\section*{A deep level from one separable projector: closed solution of the exponential s-wave model}

A short-range defect is modelled here by a rank-one separable operator. With an exponential radial projector, the level position, the envelope function and the scattering phase shift all follow in closed form. The derivation below gives these results and applies them to a model deep level in silicon.

\subsection*{1. Premises and conventions}

One electron moves in a single isotropic parabolic band with effective mass $m$. Its energy $E$ is measured from the conduction-band edge, so a level in the gap has $E<0$. The defect sits at the origin and acts on the envelope function $\psi$ through
\begin{equation}
\hat V=-\Lambda\,|\chi\rangle\langle\chi|,\qquad
\chi(r)=\frac{e^{-\beta r}}{\sqrt{4\pi}\,r},\qquad \beta>0 .
\end{equation}
The real number $\Lambda$ is the strength, positive for attraction, and $1/\beta$ is the range of the projector. No other potential is present.

The projector is spherically symmetric, so its overlap with every partial wave of angular momentum $l>0$ vanishes. Those waves move freely, and the whole effect of the defect lies in the s wave. For that wave write
\begin{equation}
\psi(r)=\frac{u(r)}{\sqrt{4\pi}\,r},\qquad u(0)=0 .
\end{equation}
The condition at the origin excludes a $1/r$ term in $\psi$, whose Laplacian would contain a delta function that nothing in the equation balances.

With $g(r)=e^{-\beta r}$, the three-dimensional overlap becomes a radial one:
\begin{equation}
\langle\chi|\psi\rangle=\int_0^\infty 4\pi r^2\,
\frac{g(r)}{\sqrt{4\pi}\,r}\,\frac{u(r)}{\sqrt{4\pi}\,r}\,dr
=\int_0^\infty g(r)u(r)\,dr\equiv\langle g|u\rangle .
\end{equation}
For $r>0$ the Laplacian gives $\nabla^2\psi=u''/(\sqrt{4\pi}\,r)$. Multiplying the Schr\"odinger equation by $\sqrt{4\pi}\,r$ therefore yields
\begin{equation}
-\frac{\hbar^2}{2m}u''-\Lambda\,g\,\langle g|u\rangle=E\,u .
\end{equation}
Division by $\hbar^2/m$ removes the material constants:
\begin{equation}
-\tfrac12u''-\lambda\,g\,\langle g|u\rangle=\varepsilon u,\qquad
\lambda=\frac{m\Lambda}{\hbar^2},\qquad
\varepsilon=\frac{mE}{\hbar^2}.
\label{radial}
\end{equation}
Here $\lambda$ has the dimension of an inverse length cubed, and $\varepsilon$ that of an inverse length squared.

The overlap $C=\langle g|u\rangle$ is a number, not a function of $r$. This suggests a two-step method: solve a linear differential equation with a source of unknown amplitude $C$, then require that the solution reproduce this same $C$.

\subsection*{2. Where a bound state can lie}

A bound state is a nonzero solution of \eqref{radial} that is square integrable and satisfies $u(0)=0$. For such a solution, $u''=-2\varepsilon u-2\lambda Cg$ is square integrable too, so $u$ and $u'$ vanish at infinity. Multiplication of \eqref{radial} by $u^*$ and integration by parts then give
\begin{equation}
\tfrac12\int_0^\infty|u'|^2dr-\lambda|C|^2
=\varepsilon\int_0^\infty|u|^2dr .
\end{equation}
Every other quantity in this equation is real, hence $\varepsilon$ is real.

Next, exclude $\varepsilon\ge0$. For $\varepsilon=k^2/2$ with $k>0$, the general solution is a combination of $\sin kr$ and $\cos kr$ plus a multiple $Ae^{-\beta r}$ of the source. Square integrability removes both oscillating terms. The remainder has $u(0)=A$, so $A=0$ and $u=0$. For $\varepsilon=0$ the oscillating terms are replaced by a constant and a term linear in $r$, and the same argument applies. Every bound state therefore has
\begin{equation}
\varepsilon=-\frac{\kappa^2}{2},\qquad \kappa>0 .
\end{equation}

\subsection*{3. The bound state}

At negative energy, equation \eqref{radial} reads
\begin{equation}
u''-\kappa^2u=-2\lambda C e^{-\beta r}.
\label{boundode}
\end{equation}
If $C$ were zero, the decaying solution would be a multiple of $e^{-\kappa r}$, and $u(0)=0$ would make it vanish. Thus $C\ne0$ for a bound state.

\paragraph{Case $\kappa\ne\beta$.} Insert the trial function $Ae^{-\beta r}$ into \eqref{boundode}. It is a particular solution if $A(\beta^2-\kappa^2)=-2\lambda C$. The growing solution $e^{\kappa r}$ is excluded, and the coefficient of $e^{-\kappa r}$ must be $-A$ to meet $u(0)=0$. Hence
\begin{equation}
u(r)=\frac{2\lambda C}{\beta^2-\kappa^2}
\left(e^{-\kappa r}-e^{-\beta r}\right).
\label{ubound}
\end{equation}
Now compute the overlap from this solution:
\begin{align}
C&=\frac{2\lambda C}{\beta^2-\kappa^2}
\left(\frac1{\beta+\kappa}-\frac1{2\beta}\right)\nonumber\\
&=\frac{2\lambda C}{(\beta-\kappa)(\beta+\kappa)}\,
\frac{\beta-\kappa}{2\beta(\beta+\kappa)}
=\frac{\lambda C}{\beta(\beta+\kappa)^2}.
\end{align}
Since $C\ne0$, it cancels and leaves
\begin{equation}
\boxed{\;\lambda=\beta(\beta+\kappa)^2\;}
\label{quant}
\end{equation}

\paragraph{Case $\kappa=\beta$.} The source now has the same decay constant as the homogeneous solution, so the trial function is $Are^{-\beta r}$. Its second derivative is $A(\beta^2r-2\beta)e^{-\beta r}$, and \eqref{boundode} gives $A=\lambda C/\beta$. This function already vanishes at the origin, so no multiple of $e^{-\beta r}$ is added. The overlap condition is
\begin{equation}
C=\frac{\lambda C}{\beta}\int_0^\infty r e^{-2\beta r}dr
=\frac{\lambda C}{4\beta^3},
\end{equation}
which means $\lambda=4\beta^3$. Equation \eqref{quant} gives the same value at $\kappa=\beta$, so it holds for every $\kappa>0$. The envelope $re^{-\beta r}$ is the limit of $(e^{-\kappa r}-e^{-\beta r})/(\beta-\kappa)$ for $\kappa\to\beta$.

\paragraph{Existence and number.} The right side of \eqref{quant} rises strictly with $\kappa$, from the limit $\beta^3$ at $\kappa\to0$ to infinity. There is one root $\kappa>0$ if $\lambda>\beta^3$, and none otherwise. Each root fixes $u$ up to a factor. The s wave therefore has one bound state if and only if
\begin{equation}
\lambda>\beta^3,\qquad\text{or}\qquad
\Lambda>\Lambda_c=\frac{\hbar^2\beta^3}{m}.
\end{equation}
The $l>0$ waves are free and add none. At $\lambda=\beta^3$ the zero-energy solution is $1-e^{-\beta r}$, which tends to a constant and is not square integrable.

Solving \eqref{quant} for $\kappa$ gives the binding energy $E_b=-E$:
\begin{equation}
\kappa=\sqrt{\frac{\lambda}{\beta}}-\beta,\qquad
E_b=\frac{\hbar^2}{2m}
\left(\sqrt{\frac{m\Lambda}{\hbar^2\beta}}-\beta\right)^2 .
\label{level}
\end{equation}

\subsection*{4. Size of the state and sensitivity of the level}

For $\kappa\ne\beta$ the norm of the unnormalised envelope follows by expanding the square:
\begin{align}
\int_0^\infty\left(e^{-\kappa r}-e^{-\beta r}\right)^2dr
&=\frac1{2\kappa}+\frac1{2\beta}-\frac2{\kappa+\beta}\nonumber\\
&=\frac{(\beta-\kappa)^2}{2\kappa\beta(\kappa+\beta)} .
\end{align}
The same expansion with a factor $r$ gives
\begin{align}
\int_0^\infty r\left(e^{-\kappa r}-e^{-\beta r}\right)^2dr
&=\frac1{4\kappa^2}+\frac1{4\beta^2}-\frac2{(\kappa+\beta)^2}\nonumber\\
&=\frac{(\beta-\kappa)^2(\kappa^2+4\kappa\beta+\beta^2)}
{4\kappa^2\beta^2(\kappa+\beta)^2}.
\end{align}
The ratio of the two integrals is the mean distance of the electron from the defect:
\begin{equation}
\langle r\rangle=\frac{\kappa^2+4\kappa\beta+\beta^2}
{2\kappa\beta(\kappa+\beta)} .
\label{radius}
\end{equation}
The factor $(\beta-\kappa)^2$ has cancelled, and the limit $\kappa\to\beta$ is $3/(2\beta)$.

To find how the level responds to the strength, hold $m$ and $\beta$ fixed. From $\beta+\kappa=\sqrt{\lambda/\beta}$ it follows that $d\kappa/d\ln\lambda=(\beta+\kappa)/2$. Since $E_b$ is proportional to $\kappa^2$,
\begin{equation}
\frac{d\ln E_b}{d\ln\Lambda}
=\frac2\kappa\,\frac{\beta+\kappa}2
=1+\frac{\beta}{\kappa}.
\label{sens}
\end{equation}
The relative change of the binding energy exceeds the relative change of the strength, and the amplification grows without bound as the level approaches the band edge.

\subsection*{5. The scattering phase shift}

For an electron in the band set $\varepsilon=k^2/2$, so that $E=\hbar^2k^2/(2m)$ with $k>0$, and let $\lambda\ne0$. Equation \eqref{radial} becomes
\begin{equation}
u''+k^2u=-2\lambda Ce^{-\beta r}.
\end{equation}
Section 2 showed that the oscillating part of a nonzero solution cannot vanish. Scale its amplitude to one and define the phase shift $\delta$ by
\begin{equation}
u(r)=\sin(kr+\delta)+Ae^{-\beta r}.
\end{equation}
With this convention, $\delta=0$ describes free motion. The condition $u(0)=0$ gives $A=-\sin\delta$. The differential equation gives $A(k^2+\beta^2)=-2\lambda C$. Together they yield
\begin{equation}
\sin\delta=\frac{2\lambda C}{k^2+\beta^2}.
\label{sind}
\end{equation}
The overlap is computed with the elementary integral
\begin{equation}
\int_0^\infty e^{-\beta r}\sin(kr+\delta)\,dr
=\frac{k\cos\delta+\beta\sin\delta}{k^2+\beta^2},
\end{equation}
and the result is
\begin{equation}
C=\frac{k\cos\delta+\beta\sin\delta}{k^2+\beta^2}
-\frac{\sin\delta}{2\beta}.
\label{cscatt}
\end{equation}
Suppose that $\sin\delta=0$. Then \eqref{sind} requires $C=0$, while \eqref{cscatt} gives $C=\pm k/(k^2+\beta^2)\ne0$. This contradiction shows that $\sin\delta\ne0$, so division by it is allowed. Eliminating $C$ between \eqref{sind} and \eqref{cscatt} gives
\begin{equation}
\frac{k^2+\beta^2}{2\lambda}
=\frac{k\cot\delta+\beta}{k^2+\beta^2}-\frac1{2\beta}.
\end{equation}
Multiply by $k^2+\beta^2$, isolate $k\cot\delta$, and combine $(k^2+\beta^2)/(2\beta)-\beta=(k^2-\beta^2)/(2\beta)$:
\begin{equation}
\boxed{\;k\cot\delta=\frac{(k^2+\beta^2)^2}{2\lambda}
+\frac{k^2-\beta^2}{2\beta}\;}
\label{phase}
\end{equation}

This relation fixes $\delta$ up to multiples of $\pi$. For $\lambda>0$ choose the branch $0<\delta<\pi$. It is continuous in $k>0$, because the right side of \eqref{phase} is finite and continuous. For $k\to\infty$ the term in $k^4$ drives $\cot\delta$ to $+\infty$, so $\delta\to0$. For $k\to0$ the right side tends to $(\beta/2)(\beta^3/\lambda-1)$. The phase then starts at $0$ for $\lambda<\beta^3$ and at $\pi$ for $\lambda>\beta^3$. In the borderline case $\lambda=\beta^3$, equation \eqref{phase} reduces to $\cot\delta=k(k^2+3\beta^2)/(2\beta^3)$, and the phase starts at $\pi/2$. A starting value of $\pi$ thus signals the bound state.

Toward small $k$ the curves split: below the threshold strength the phase shift drops to 0, above it the phase shift rises to $\pi$, and the borderline curve between them tends to $\pi/2$. Plotted is $\delta/\pi$ from \eqref{phase} against $k/\beta$, with $\lambda/\beta^3$ held fixed along each curve at a value between 0.5 and 2.

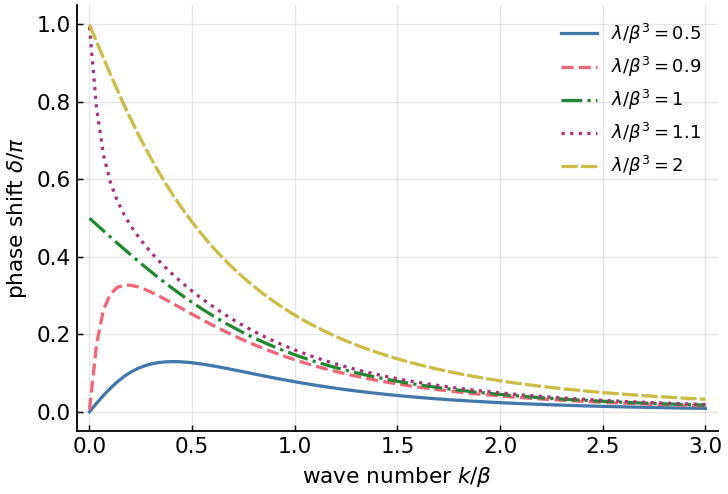

\subsection*{6. Low energies and the link to the level}

Expanding \eqref{phase} in powers of $k$ gives a polynomial with three terms:
\begin{equation}
k\cot\delta=-\frac1a+\frac{r_e}{2}k^2+\frac{k^4}{2\lambda},
\end{equation}
where, for $\lambda\ne\beta^3$, the scattering length and the effective range are
\begin{equation}
a=\frac{2\lambda}{\beta(\lambda-\beta^3)},\qquad
r_e=\frac1\beta+\frac{2\beta^2}{\lambda}.
\label{arange}
\end{equation}
In this sign convention an attractive defect with a bound state has $a>0$. Inserting \eqref{quant} into \eqref{arange} gives
\begin{equation}
\kappa a=\frac{2(\beta+\kappa)^2}{\beta(2\beta+\kappa)}
=1+\frac{\kappa(3\beta+2\kappa)}{\beta(2\beta+\kappa)}>1 .
\label{ka}
\end{equation}
The estimate $\hbar^2/(2ma^2)$ of the binding energy therefore lies below $E_b$, and it approaches $E_b$ in ratio as $\kappa/\beta\to0$.

The phase shift also contains the level itself. The s-wave amplitude is $f=e^{i\delta}\sin\delta/k=1/(k\cot\delta-ik)$. Continue its denominator to $k=i\kappa$, using the polynomial \eqref{phase}:
\begin{align}
k\cot\delta-ik\,\Big|_{k=i\kappa}
&=\frac{(\beta^2-\kappa^2)^2}{2\lambda}
-\frac{\kappa^2+\beta^2}{2\beta}+\kappa\nonumber\\
&=(\beta-\kappa)^2\left[\frac{(\beta+\kappa)^2}{2\lambda}
-\frac1{2\beta}\right].
\end{align}
The bracket vanishes when $\lambda=\beta(\beta+\kappa)^2$, which is the bound-state condition \eqref{quant}. The prefactor vanishes at $\kappa=\beta$ for every $\lambda$. By Section 3, a bound state with $\kappa=\beta$ requires $\lambda=4\beta^3$, so this second zero comes from the shape of the projector and does not by itself indicate a level.

\subsection*{7. Numerical illustration: a midgap level in a silicon model}

The fundamental gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021). Place the model level at midgap, so that $E_b$ is half the gap, 0.560 eV. The effective mass is assumed to be $m=$ 0.3 $m_e$, with $m_e$ the free-electron mass, and the projector range is assumed to be $1/\beta=$ 0.2 nm. The results belong to this model and do not identify a particular defect in silicon.

\paragraph{Strength.} The decay constant is
\begin{equation}
\kappa=\frac{\sqrt{2mE_b}}{\hbar}=2.10\ \mathrm{nm^{-1}},
\end{equation}
which corresponds to a decay length $1/\kappa$ of 0.476 nm. Equation \eqref{quant} then gives $\lambda=$ 252 nm$^{-3}$. In energy units the required strength is $\Lambda=\hbar^2\lambda/m=$ 64.0 eV/nm, compared with a threshold $\Lambda_c=$ 31.7 eV/nm. Their ratio is 2.02.

\paragraph{Size and sensitivity.} The mean distance \eqref{radius} is 0.479 nm. By \eqref{sens}, an increase of the strength by 1 percent deepens the level by 18.9 meV to first order.

\paragraph{Scattering.} The scattering length is $a=$ 0.794 nm. The estimate $\hbar^2/(2ma^2)$ would place the level 0.202 eV below the band edge instead of 0.560 eV, in line with the inequality \eqref{ka}.

For an electron with a kinetic energy of 25 meV, the wave number is $k=$ 0.444 nm$^{-1}$. Equation \eqref{phase} gives $k\cot\delta=$ −1.22 nm$^{-1}$, and on the branch $0<\delta<\pi$ the phase shift is $\delta=$ 2.79 rad. Since the s wave alone is scattered, the total elastic cross section is
\begin{equation}
\sigma=\frac{4\pi}{k^2}\sin^2\delta
=\frac{4\pi}{k^2+(k\cot\delta)^2}
=7.45\ \mathrm{nm^2}.
\end{equation}
One choice of $m$, $\beta$ and level energy has thus fixed the strength, the envelope and the scattering of the model defect.